## Appendix: A three-mode model of momentum-limited transport

### 1. General statement and conventions

Take a fluid of carriers whose total momentum $P$ along $x$ is conserved until a weak static potential is switched on, $H = H_0 + \int d^dx\, V(\mathbf x)\,O(\mathbf x)$. Let $P$ be the one slow variable that overlaps with the charge current $J$ and the heat current $Q$. Time dependence is $e^{-i\omega t}$. Susceptibilities are taken per volume (per length in a wire), and a source $h$ enters as $H \to H - \int h\,O$, so that $\delta\langle O\rangle = G_{OO}\,h$ and $\mathrm{Im}\,G_{OO}(\mathbf k,\omega) > 0$ for $\omega>0$. The memory-matrix result is

$$
\sigma(\omega)=\frac{\chi_{JP}^2}{M_{PP}-i\omega\chi_{PP}}+\sigma_{\rm inc},\qquad
M_{PP}=\int\!\frac{d^dk}{(2\pi)^d}\,|V_{\mathbf k}|^2k_x^2\lim_{\omega\to0}\frac{\mathrm{Im}\,G_{OO}(\mathbf k,\omega)}{\omega}. \tag{1}
$$

Here $|V_{\mathbf k}|^2$ is the power spectrum $|\int d^dx\,V e^{-i\mathbf k\cdot\mathbf x}|^2$ divided by the volume, and $G_{OO}$ is evaluated at $V=0$. The remainder $\sigma_{\rm inc}$ is the part of $\sigma$ not contained in the first term. In the model below, whose potential has amplitude $V_0$, it stays bounded when $V_0\to0$ at a fixed ratio $\omega\chi_{PP}/M_{PP}$.

With $J=\sigma E-\alpha\,\partial_xT$ and $Q=\alpha TE-\bar\kappa\,\partial_xT$, the same pole appears in the thermoelectric coefficients. At $\omega=0$ the leading terms are

$$
\sigma\simeq\frac{\rho^2}{M_{PP}},\qquad \alpha\simeq\frac{\rho s}{M_{PP}},\qquad \bar\kappa\simeq\frac{Ts^2}{M_{PP}},\qquad \frac{\bar\kappa}{\alpha}\to\frac{Ts}{\rho}, \tag{2}
$$

where $\chi_{JP}=\rho$ is the charge density, $\chi_{QP}=Ts$, and $s$ is the entropy density.

The model below has three modes. It gives $\sigma$, $\alpha$ and $\bar\kappa$ in closed form at every frequency, and it shows what $\sigma_{\rm inc}$ contains.

### 2. The model

Consider a model p-type semiconductor nanowire of length $\ell$ with two parabolic hole subbands, each twofold degenerate and nondegenerate in the statistical sense. Subband $i$ has line density $n_i$, mass $m_i$, mass density $\mu_i=m_in_i$ and drift velocity $u_i$. The carrier charge is $q=+e$. A periodic potential $V(x)=V_0\cos Kx$ acts on subband 1, so $O=n_1(x)$. It plays the part of the lattice in umklapp scattering: it takes up momentum in units of $\hbar K$.

**Currents.** In a drifting subband the distribution is $f=e^{(\mu-\varepsilon+u_ip)/k_BT}$. To first order in $u_i$ the particle current is $n_iu_i$. The heat current is

$$
Q_i=\frac{2u_i}{h}\int dp\,\frac{p}{m_i}\,(\varepsilon-\mu)\,\frac{p f_0}{k_BT}
=\frac{2k_BTu_i}{h}\int dp\,f_0\,(1-\ln f_0)=Ts_iu_i ,
$$

where the second step is an integration by parts that uses $pf_0/(m_ik_BT)=-\partial_pf_0$. The entropy density follows from the same integral,

$$
s_i=n_ik_B\left[\frac32+\ln\frac{2}{n_i\Lambda_i}\right],\qquad \Lambda_i=\frac{h}{\sqrt{2\pi m_ik_BT}} .
$$

Hence $J=q(n_1u_1+n_2u_2)$ and $Q=T(s_1u_1+s_2u_2)$. A common drift $u_1=u_2=u$ is the equilibrium state of $H-uP$. It gives the static susceptibilities

$$
\chi_{JP}=q(n_1+n_2)=\rho,\qquad \chi_{QP}=T(s_1+s_2)=Ts,\qquad \chi_{PP}=\mu_1+\mu_2\equiv\chi .
$$

**The density mode.** The potential exerts on subband 1 the force per length

$$
-\frac1\ell\int dx\,V'(x)\,n_1(x)=KV_0Z,\qquad Z=\frac1\ell\int dx\,n_1(x)\sin Kx .
$$

The static density response of the nondegenerate subband is $g=n_1/k_BT$. The mean of $\sin^2Kx$ is $1/2$, so $Z$ has the susceptibility $\chi_Z=g/2$. In equilibrium the potential imprints the modulation $-gV_0\cos Kx$. A drift $u_1$ carries this pattern along and changes $Z$ at the rate $-KV_0\chi_Zu_1$. The model lets $Z$ relax at a rate $\lambda$.

**Equations of motion.** With a drag coefficient $D$ between the subbands,

$$
\begin{aligned}
\mu_1\dot u_1&=-D(u_1-u_2)+KV_0Z+f_1+\xi,\\
\mu_2\dot u_2&=\;\;\,D(u_1-u_2)+f_2-\xi,\\
\dot Z&=-\lambda Z-KV_0\chi_Zu_1+\eta .
\end{aligned}\tag{3}
$$

The forces per length are $f_i=qn_iE-s_i\partial_xT$, where $qE$ is minus the gradient of the electrochemical potential. The noises are white and independent, with strengths $2k_BTD/\ell$ for $\xi$ and $2k_BT\lambda\chi_Z/\ell$ for $\eta$. The Gaussian distribution with variances $k_BT\mu_i/\ell$ for the momentum densities $\mu_iu_i$ and $k_BT\chi_Z/\ell$ for $Z$ is then stationary. The two terms proportional to $V_0$ are reversible: they cancel in the rate of change of $\sum_i\mu_iu_i^2/2+Z^2/2\chi_Z$.

At $V_0=0$ the drag conserves $P/\ell=\mu_1u_1+\mu_2u_2$. The potential is what relaxes it.

### 3. First projection: the memory function

Average (3) and eliminate $Z$, which is the projection onto the two momenta. The density mode follows the drift as $Z=-KV_0\chi_Zu_1/(\lambda-i\omega)$, so the potential acts on subband 1 as a frequency-dependent friction $-M(\omega)u_1$ with

$$
M(\omega)=\frac{K^2V_0^2\chi_Z}{\lambda-i\omega},\qquad M_0\equiv M(0)=\frac{K^2V_0^2\,g}{2\lambda}. \tag{4}
$$

In the time domain this is the memory kernel $K^2V_0^2\chi_Z\,e^{-\lambda t}$ of a generalised Langevin equation.

Now evaluate the general expression (1). At $V_0=0$ the density response at wave vector $K$ is $G_{OO}(K,\omega)=g\lambda/(\lambda-i\omega)$, which gives

$$
\lim_{\omega\to0}\frac{\mathrm{Im}\,G_{OO}(K,\omega)}{\omega}=\frac g\lambda .
$$

The cosine has Fourier weight $V_0^2/4$ at each of $k=\pm K$, so the integral over $k$ becomes $K^2V_0^2/2$ times this limit. The result is $M_{PP}=K^2V_0^2g/2\lambda=M_0$. In this model the second-order formula therefore reproduces the zero-frequency memory function at any $V_0$.

### 4. Second projection: momentum and the incoherent current

Introduce the common velocity $U=P/(\ell\chi)$ and the relative velocity $r=u_1-u_2$. Then

$$
u_1=U+\delta\,r,\qquad u_2=U-(1-\delta)\,r,\qquad \delta=\frac{\mu_2}{\chi}.
$$

Let $\mu_r=\mu_1\mu_2/\chi$. For a force vector $(b_1,b_2)$ the equations become

$$
\begin{pmatrix}M-i\omega\chi&\delta M\\ \delta M&D+\delta^2M-i\omega\mu_r\end{pmatrix}
\begin{pmatrix}U\\r\end{pmatrix}=\begin{pmatrix}b\\d_b\end{pmatrix},\qquad
b=b_1+b_2,\quad d_b=\frac{b_1\mu_2-b_2\mu_1}{\chi}. \tag{5}
$$

The off-diagonal element $\delta M$ is the memory-matrix element between momentum and the incoherent current. It arises because the potential acts on one subband.

Define the response $L_{ab}$ of the flux $a_1u_1+a_2u_2=aU+d_ar$ to this force. Block inversion of (5) gives

$$
L_{ab}(\omega)=\frac{ab}{M-i\omega\chi}+\frac{(d_a-a\,\delta\,y)(d_b-b\,\delta\,y)}{D-i\omega\mu_r+\delta^2M(1-y)},\qquad y=\frac{M}{M-i\omega\chi}. \tag{6}
$$

The transport coefficients are

$$
\sigma=q^2L_{nn},\qquad\alpha=qL_{ns},\qquad\bar\kappa=TL_{ss},
$$

where the subscripts stand for the vectors $(n_1,n_2)$ and $(s_1,s_2)$. Equation (6) is the exact solution of (3). It has the form of (1), with $M(\omega)$ in place of its zero-frequency value and with an explicit second term.

### 5. Direct current

At $\omega=0$ one has $y=1$ and $d_a-a\delta=-a_2$. Equation (6) reduces to $L_{ab}=ab/M_0+a_2b_2/D$, and therefore

$$
\sigma=\frac{\rho^2}{M_0}+\frac{q^2n_2^2}{D},\qquad
\alpha=\frac{\rho s}{M_0}+\frac{qn_2s_2}{D},\qquad
\bar\kappa=\frac{Ts^2}{M_0}+\frac{Ts_2^2}{D}. \tag{7}
$$

The first terms are those of (2). The second terms do not contain $V_0$. With $N=n_1+n_2$ the ratio is

$$
\frac{\bar\kappa}{\alpha}=\frac{Ts}{\rho}\;\frac{1+(s_2/s)^2M_0/D}{1+(n_2s_2/Ns)\,M_0/D}, \tag{8}
$$

which tends to $Ts/\rho$ as $V_0\to0$ at fixed $D$.

The thermal conductivity at zero charge current behaves differently. In $\kappa=\bar\kappa-T\alpha^2/\sigma$ the terms of order $1/M_0$ cancel, and

$$
\kappa=\frac{T(n_1s_2-n_2s_1)^2}{DN^2+M_0n_2^2}. \tag{9}
$$

As $V_0\to0$, $\bar\kappa$ diverges while $\kappa$ tends to $T(n_1s_2-n_2s_1)^2/(DN^2)$. With the charge current blocked, the drag between the subbands sets this limit.

### 6. What the remainder contains

To compare (6) with (1) at finite frequency, let $\Gamma_0=M_0/\chi$ and $x=\omega/\Gamma_0$. Take $V_0\to0$ at fixed $x$, so that $M_0$ and $\omega$ vanish together. Then

$$
L_{ab}-\frac{ab}{M_0-i\omega\chi}\;\to\;
\frac1D\left(d_a-\frac{a\delta}{1-ix}\right)\left(d_b-\frac{b\delta}{1-ix}\right)-\frac{ix\,ab}{\lambda\chi(1-ix)^2}. \tag{10}
$$

The last term comes from the expansion $M(\omega)=M_0(1+i\omega/\lambda+\dots)$. The right-hand side is bounded for all real $x$, so the remainder $\sigma_{\rm inc}$ of the model stays bounded in this limit.

The remainder depends on $x$, and its two limits for the conductivity are

$$
\sigma_{\rm inc}\to\frac{q^2n_2^2}{D}\quad(x\to0),\qquad
\sigma_{\rm inc}\to\frac{q^2n_1^2n_2^2(m_1-m_2)^2}{\chi^2D}\quad(x\to\infty). \tag{11}
$$

The second value is the incoherent conductivity of the fluid without a potential. It vanishes for $m_1=m_2$, where $J$ is proportional to $P$. The first value survives in that case. It includes the off-diagonal memory element $\delta M$, which is of order $V_0^2$ but is multiplied by the momentum response of order $V_0^{-2}$. The dc remainder therefore cannot be computed by setting $V=0$ in the incoherent sector.

**Decay rate.** A free decay $e^{-\Gamma t}$ corresponds to $\omega=-i\Gamma$ and requires the determinant of (5) to vanish:

$$
(M-\Gamma\chi)(D+\delta^2M-\Gamma\mu_r)=\delta^2M^2,\qquad M=\frac{M_0\lambda}{\lambda-\Gamma}. \tag{12}
$$

Solving in powers of $V_0^2$ for the root that vanishes with $V_0$ gives

$$
\Gamma=\Gamma_0+\Gamma_0^2\left(\frac1\lambda-\frac{\mu_2^2}{\chi D}\right)+O(V_0^6). \tag{13}
$$

The leading term is the Drude rate $M_{PP}/\chi_{PP}$ of (1). The finite memory time $1/\lambda$ raises the rate, and the slip between the subbands lowers it.

### 7. Numbers

The temperature is 300 K. All other inputs are assumed parameters of the model:

| Assumed parameter | Value |
|---|---|
| line densities $n_1$, $n_2$ | 0.02 nm$^{-1}$, 0.01 nm$^{-1}$ |
| masses $m_1$, $m_2$ | 0.4 $m_e$, 0.2 $m_e$ |
| period $2\pi/K$ | 50 nm |
| amplitude $V_0$ | 2 meV |
| relaxation rate $\lambda$ | 5 ps$^{-1}$ |
| relaxation time $\mu_r/D$ of the relative velocity | 0.5 ps |

The premises of Section 2 can be checked on these inputs. The peak occupations $n_i\Lambda_i/2$ are 0.068 and 0.048, both below one tenth, and $V_0/k_BT$ is 0.077. The entropies per carrier are 4.19 $k_B$ and 4.53 $k_B$.

Equation (4) gives $M_0=$ 7.83 × 10⁻¹³ kg m$^{-1}$ s$^{-1}$ and a momentum lifetime $1/\Gamma_0=$ 11.6 ps. The expansion parameters are $M_0/D=$ 0.269 and $\Gamma_0/\lambda=$ 0.0172. In a wire, $\sigma$ is a current per field and carries the unit A m V$^{-1}$.

| Coefficient at $\omega=0$ | Exact, (7) | Momentum term, (2) | Remainder |
|---|---|---|---|
| $\sigma$ (A m V$^{-1}$) | 3.04 × 10⁻¹¹ | 2.95 × 10⁻¹¹ | 8.81 × 10⁻¹³ |
| $\alpha$ (A m K$^{-1}$) | 1.13 × 10⁻¹⁴ | 1.09 × 10⁻¹⁴ | 3.44 × 10⁻¹⁶ |
| $\bar\kappa$ (W m K$^{-1}$) | 1.26 × 10⁻¹⁵ | 1.22 × 10⁻¹⁵ | 4.03 × 10⁻¹⁷ |

The momentum term falls short of the exact conductivity by 2.9 percent. The ratio $\bar\kappa/\alpha$ is 0.11143 V, against $Ts/\rho=$ 0.11124 V. The remainders of $\alpha$ and $\bar\kappa$ largely cancel in this ratio, because (8) contains the difference between $s_2/s$ and $n_2/N$. At zero charge current (9) gives $\kappa=$ 1.02 × 10⁻¹⁹ W m K$^{-1}$, which is 8.1 × 10⁻⁵ of $\bar\kappa$.

The two limits of the incoherent conductivity in (11) are 8.81 × 10⁻¹³ A m V$^{-1}$ for $x\to0$ and 1.41 × 10⁻¹³ A m V$^{-1}$ for $x\to\infty$. The root of (12) is $\Gamma/\Gamma_0=$ 1.0061, and the expansion (13) gives 1.0064.

The real part of $\sigma_{\rm inc}$ in the limit (10) is plotted against $x=\omega/\Gamma_0$ for the tabulated masses and for $m_2=m_1=$ 0.4 $m_e$, with $n_1$, $n_2$, $\lambda$ and $\mu_r/D$ held at their tabulated values. Both curves leave their dc plateau as $\omega$ approaches $\Gamma_0$. At high frequency the curve for unequal masses levels off at a finite value, while the one for equal masses falls to zero.

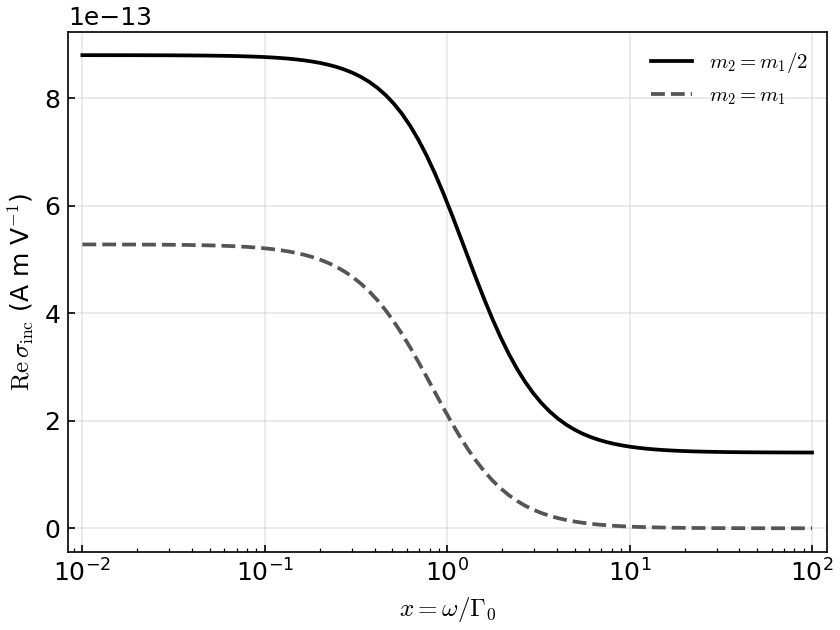

